# Poisson limit of the threshold spread after constant-rate injection

A programming pulse of fixed length sends electrons one by one into a floating gate. Their number varies from pulse to pulse, and so does the threshold shift. This guide derives the standard deviation of that shift in terms of its mean. At each **Predict** prompt, write down your answer before reading on.

## 1. Premises and symbols

The elementary charge is $q>0$, so an electron carries $-q$. A threshold shift counts as positive when the threshold voltage rises.

**The cell**

- **A1.** The floating gate is a conductor with a single potential $V_F$ and total charge $Q$.
- **A2.** It couples to the control gate through a constant capacitance $C_{pp}$, and to every other conductor $k$ through a constant capacitance $C_k$.
- **A3.** The threshold voltage $V_T$ is the control-gate voltage at which $V_F$ reaches a fixed value $V^*$. The other conductors have the same voltages $V_k$ in the reads before and after the pulse, and the reads add no noise.

**The injection**

- **B1.** In a short time $dt$, one electron enters with probability $\lambda\,dt+o(dt)$. The rate $\lambda$ is constant during the pulse. It depends neither on time nor on the number of electrons already injected.
- **B2.** Two or more electrons enter in $dt$ with probability $o(dt)$.
- **B3.** The numbers entering in disjoint time intervals are statistically independent.
- **B4.** No injected electron leaves, and the pulse length $t$ is fixed in advance.

Let $n$ be the random number of electrons injected by the pulse, and $S$ the resulting random shift. The mean shift is $\Delta V=\langle S\rangle$ and its standard deviation is $\sigma$. Angle brackets denote the average over many repetitions of the same pulse, or equally over many identical, independent cells.

## 2. What one electron does to the threshold

**Predict.** Suppose the capacitance between floating gate and channel is doubled while $C_{pp}$ stays the same. Does the threshold shift per electron change?

The charge on the floating gate is the sum of the charges on its capacitances:

$$Q=C_{pp}(V_F-V_G)+\sum_k C_k(V_F-V_k),$$

where $V_G$ is the control-gate voltage. At threshold, A3 sets $V_F=V^*$ and $V_G=V_T$. Solving for $V_T$ gives

$$V_T=V^*+\frac{1}{C_{pp}}\left[\sum_k C_k(V^*-V_k)-Q\right].$$

Injecting $n$ electrons replaces $Q$ by $Q-nq$. All other terms are the same in both reads and cancel in the difference, so

$$S=\frac{q}{C_{pp}}\,n .\tag{1}$$

**Answer.** The shift per electron does not change. The capacitances $C_k$ help to set the threshold itself, but they cancel from its shift. Each electron contributes a step $q/C_{pp}$.

Equation (1) turns the problem into one of counting: once the mean and variance of $n$ are known, those of $S$ follow.

## 3. The equation for the electron number

Let $p_n(t)$ be the probability that exactly $n$ electrons have entered by time $t$.

**Predict.** In which two ways can the count equal $n$ at time $t+dt$, if terms of order $o(dt)$ are dropped?

**Answer.** Either the count was already $n$ and no electron entered, or it was $n-1$ and one electron entered. By B3, what happens in $dt$ is independent of the earlier count, so the probabilities multiply:

$$p_n(t+dt)=p_n(t)\,(1-\lambda\,dt)+p_{n-1}(t)\,\lambda\,dt+o(dt).$$

Subtract $p_n(t)$, divide by $dt$ and let $dt\to0$:

$$\frac{dp_n}{dt}=\lambda\,(p_{n-1}-p_n),\qquad p_{-1}=0.\tag{2}$$

The count starts at zero, so $p_0(0)=1$ and $p_n(0)=0$ for $n\ge1$.

## 4. Solving for the distribution

Every equation in (2) contains the same decay term $-\lambda p_n$. This suggests splitting off a common exponential:

$$p_n(t)=e^{-\lambda t}u_n(t).$$

**Predict.** What equation remains for $u_n$?

**Answer.** The product rule gives $dp_n/dt=e^{-\lambda t}(du_n/dt-\lambda u_n)$. Inserted in (2), the terms in $\lambda u_n$ cancel, leaving

$$\frac{du_n}{dt}=\lambda u_{n-1},\qquad u_0(0)=1,\qquad u_n(0)=0\ \ (n\ge1).$$

For $n=0$ the right side vanishes, so $u_0=1$. The next functions follow by integration from zero:

$$u_1=\lambda t,\qquad u_2=\int_0^t\lambda\,(\lambda s)\,ds=\frac{(\lambda t)^2}{2}.$$

The pattern is $u_n=(\lambda t)^n/n!$. Induction proves it: if it holds for $n-1$, then

$$u_n=\int_0^t\lambda\,\frac{(\lambda s)^{n-1}}{(n-1)!}\,ds=\frac{(\lambda t)^n}{n!}.$$

With $\mu=\lambda t$, the distribution is therefore

$$p_n=e^{-\mu}\frac{\mu^n}{n!}.\tag{3}$$

This is the Poisson distribution. Its probabilities add up to one because $\sum_n\mu^n/n!=e^{\mu}$.

## 5. Mean and variance of the count

For the mean, the term $n=0$ contributes nothing, and in the others one factor $n$ cancels against $n!$:

$$\langle n\rangle=e^{-\mu}\sum_{n=1}^{\infty}\frac{\mu^n}{(n-1)!}
=\mu\,e^{-\mu}\sum_{m=0}^{\infty}\frac{\mu^m}{m!}=\mu .$$

Thus $\mu$ is the mean number of injected electrons.

**Predict.** The variance needs $\langle n^2\rangle$. Which product, close to $n^2$, cancels two factors of $n!$ at once?

**Answer.** The product $n(n-1)$ does. Its average is

$$\langle n(n-1)\rangle=e^{-\mu}\sum_{n=2}^{\infty}\frac{\mu^n}{(n-2)!}=\mu^2 .$$

Since $n^2=n(n-1)+n$, it follows that $\langle n^2\rangle=\mu^2+\mu$. The variance is

$$\operatorname{Var}(n)=\langle n^2\rangle-\langle n\rangle^2=\mu^2+\mu-\mu^2=\mu .\tag{4}$$

The variance of the count equals its mean.

## 6. From electrons to volts

**Predict.** The count is multiplied by $q/C_{pp}$ to give the shift. By what factors are its mean and its variance multiplied?

**Answer.** The mean takes one factor $q/C_{pp}$, and the variance takes its square:

$$\Delta V=\frac{q}{C_{pp}}\,\mu,\qquad
\sigma^2=\left(\frac{q}{C_{pp}}\right)^2\mu .$$

The first relation gives $\mu=C_{pp}\Delta V/q$. Inserting this in the second removes one factor $q/C_{pp}$:

$$\boxed{\;\sigma=\sqrt{\frac{q\,\Delta V}{C_{pp}}}\;}\tag{5}$$

Division by $\Delta V$ gives the relative spread:

$$\boxed{\;\frac{\sigma}{\Delta V}=\sqrt{\frac{q}{C_{pp}\,\Delta V}}=\frac{1}{\sqrt{\mu}}\;}\tag{6}$$

The rate and the pulse length have dropped out separately. They enter through their product $\mu$, which the mean shift already fixes. A short pulse at a high rate and a long pulse at a low rate have the same spread if they produce the same mean shift in the same cell.

**Predict.** The mean shift is made four times as large at fixed $C_{pp}$. What happens to $\sigma$ and to $\sigma/\Delta V$?

**Answer.** By (5), $\sigma$ doubles. By (6), the relative spread is halved. If instead $C_{pp}$ is reduced to one quarter at fixed $\Delta V$, both $\sigma$ and $\sigma/\Delta V$ double, because one quarter as many electrons produce the same mean shift.

## 7. Does splitting the pulse help?

Suppose the mean shift $\Delta V$ is built up by $k$ equal pulses, all with lengths fixed in advance and all obeying B1–B4.

**Predict.** Is the final spread smaller than after one long pulse?

**Answer.** It is the same. Each pulse has mean shift $\Delta V/k$ and, by (5), variance $q\Delta V/(kC_{pp})$. By B3 the pulses are independent, so their variances add:

$$k\cdot\frac{q\,\Delta V}{k\,C_{pp}}=\frac{q\,\Delta V}{C_{pp}} .$$

The same rule covers a spread that is present before programming. If the initial thresholds have variance $\sigma_0^2$ and are independent of the injected number, the variance of the final thresholds is

$$\sigma_{\text{final}}^2=\sigma_0^2+\frac{q\,\Delta V}{C_{pp}} .$$

Equation (5) thus describes the spread of the shift, which is one contribution to the spread of the final threshold.

## 8. What the constant rate contributes

Stored electrons lower the potential of the floating gate. To see what B1 contributes, replace the constant $\lambda$ by a rate $r_n\ge0$ that depends on the count and never increases with it: $r_{n+1}\le r_n$. Given the present count $n$, one electron enters in the next $dt$ with probability $r_n\,dt+o(dt)$, whatever the earlier history. This condition replaces B1 and B3; the other premises stay in force.

**Predict.** A pulse that happens to inject many electrons early now continues at a rate no higher than that of a pulse with fewer. Can this make the variance of $n$ larger than its mean?

The count equals $n$ at time $t+dt$ if it was $n$ and no electron entered, or if it was $n-1$ and one electron entered. Multiplying the conditional probabilities of these steps by $p_n$ and $p_{n-1}$, adding, and letting $dt\to0$ gives

$$\frac{dp_n}{dt}=r_{n-1}p_{n-1}-r_np_n .$$

Since $r_n\le r_0$, repeated integration gives $p_n\le(r_0t)^n/n!$. The sums for the first two moments therefore converge uniformly over any finite pulse, and they may be differentiated term by term.

A transition from $n$ to $n+1$ raises $n$ by $1$ and $n^2$ by $2n+1$. Hence

$$\frac{d\langle n\rangle}{dt}=\langle r_n\rangle,\qquad
\frac{d\langle n^2\rangle}{dt}=\langle(2n+1)\,r_n\rangle .$$

The derivative of the variance is

$$\frac{d\operatorname{Var}(n)}{dt}
=\langle(2n+1)r_n\rangle-2\langle n\rangle\langle r_n\rangle
=\langle r_n\rangle+2\operatorname{Cov}(n,r_n).$$

Subtracting the derivative of the mean leaves

$$\frac{d}{dt}\bigl[\operatorname{Var}(n)-\langle n\rangle\bigr]=2\operatorname{Cov}(n,r_n).\tag{7}$$

For a constant rate the covariance is zero. Variance and mean both start at zero, so they remain equal. This confirms (4) without using the Poisson distribution.

For a nonincreasing rate, let $n'$ be an independent copy of $n$. Expanding the product below and averaging shows that

$$\operatorname{Cov}(n,r_n)=\tfrac12\bigl\langle(n-n')(r_n-r_{n'})\bigr\rangle\le0,$$

because the two factors never have the same sign.

**Answer.** No: by (7), $\operatorname{Var}(n)\le\langle n\rangle$. Converted to volts with (1), this reads

$$\sigma\le\sqrt{\frac{q\,\Delta V}{C_{pp}}},$$

where $\Delta V$ is the mean shift actually reached. Among injection processes whose rate does not increase with the stored number, the constant rate gives the largest spread at a given mean shift. That is the sense in which (5) is a limit.

## 9. Numerical illustration: a 0.2 V shift in a 20 nm NAND cell

Take a model NAND cell with a feature size of 20 nm and an assumed control-gate capacitance $C_{pp}=$ 7 × 10⁻¹⁸ F. The pulse produces a mean shift $\Delta V=$ 0.2 V. The feature size does not appear in (5); the cell enters the calculation through $C_{pp}$.

**Predict.** Estimate the mean number of electrons first. Then use (6) to decide whether the relative spread is above or below one quarter.

**Step per electron.** From (1),

$$\frac{q}{C_{pp}}=22.9\ \text{mV}.$$

**Mean number.** Dividing the mean shift by this step gives

$$\mu=\frac{C_{pp}\Delta V}{q}=8.74.$$

This is an average and need not be an integer, although each pulse injects a whole number of electrons.

**Spread.** From (5) and (6),

$$\sigma=67.7\ \text{mV},\qquad
\frac{\sigma}{\Delta V}=33.8\ \%.$$

The relative spread is above one quarter.

The spread rises steeply at small mean shifts and ever more slowly at larger ones, and at each mean shift above zero it is twice as large for the smaller capacitance. The curves show $\sigma$ from (5) against $\Delta V$, with $C_{pp}$ held fixed at 7 × 10⁻¹⁸ F for the model cell and at one quarter of that, 1.75 × 10⁻¹⁸ F, for comparison. The vertical line marks the mean shift of 0.2 V used here.

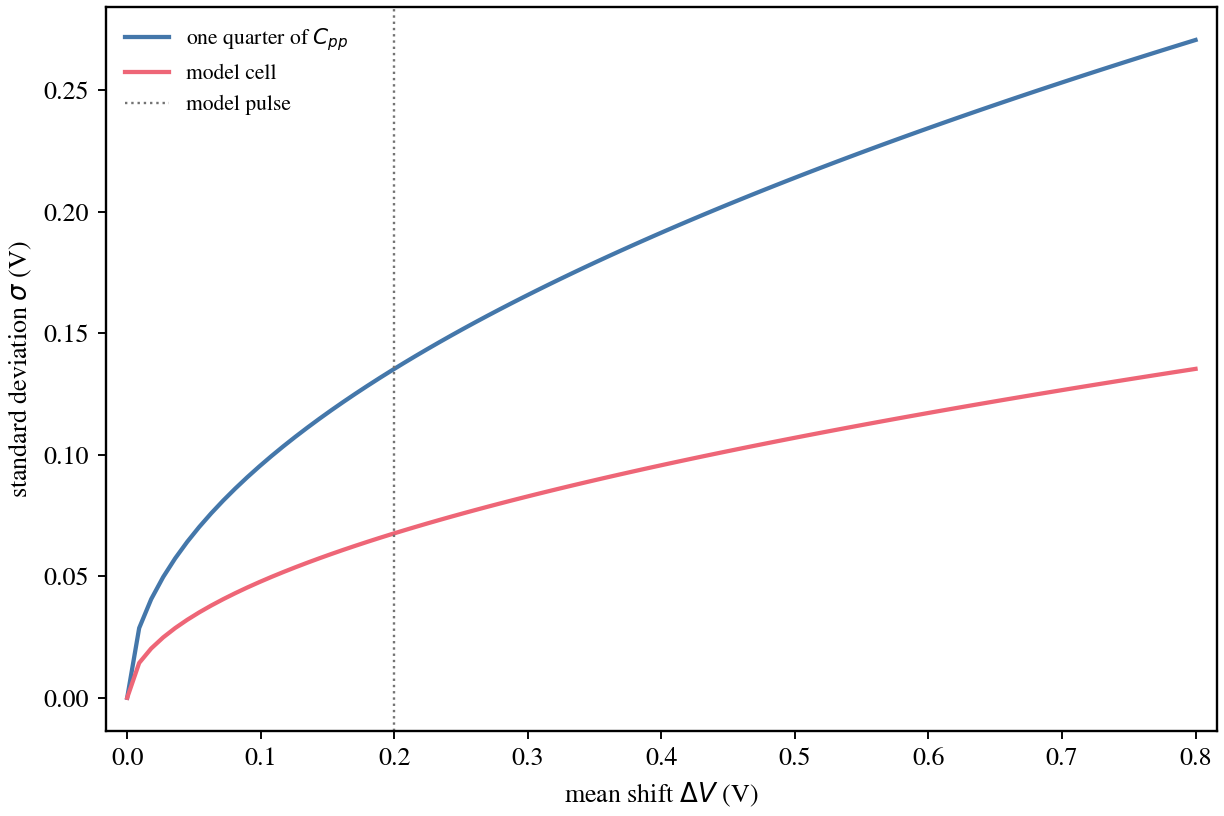

**Chance of a weak pulse.** The distribution (3) also gives the probability that a pulse delivers less than half the mean shift. By (1), this requires $n<\mu/2$. Here $\mu/2$ lies between 4 and 5, so the counts from 0 to 4 qualify:

$$P\!\left(S<\tfrac12\Delta V\right)=e^{-\mu}\sum_{n=0}^{4}\frac{\mu^n}{n!}=6.45\ \%.$$

For this model cell, a pulse with a mean shift of 0.2 V therefore has a Poisson-limited standard deviation of 67.7 mV.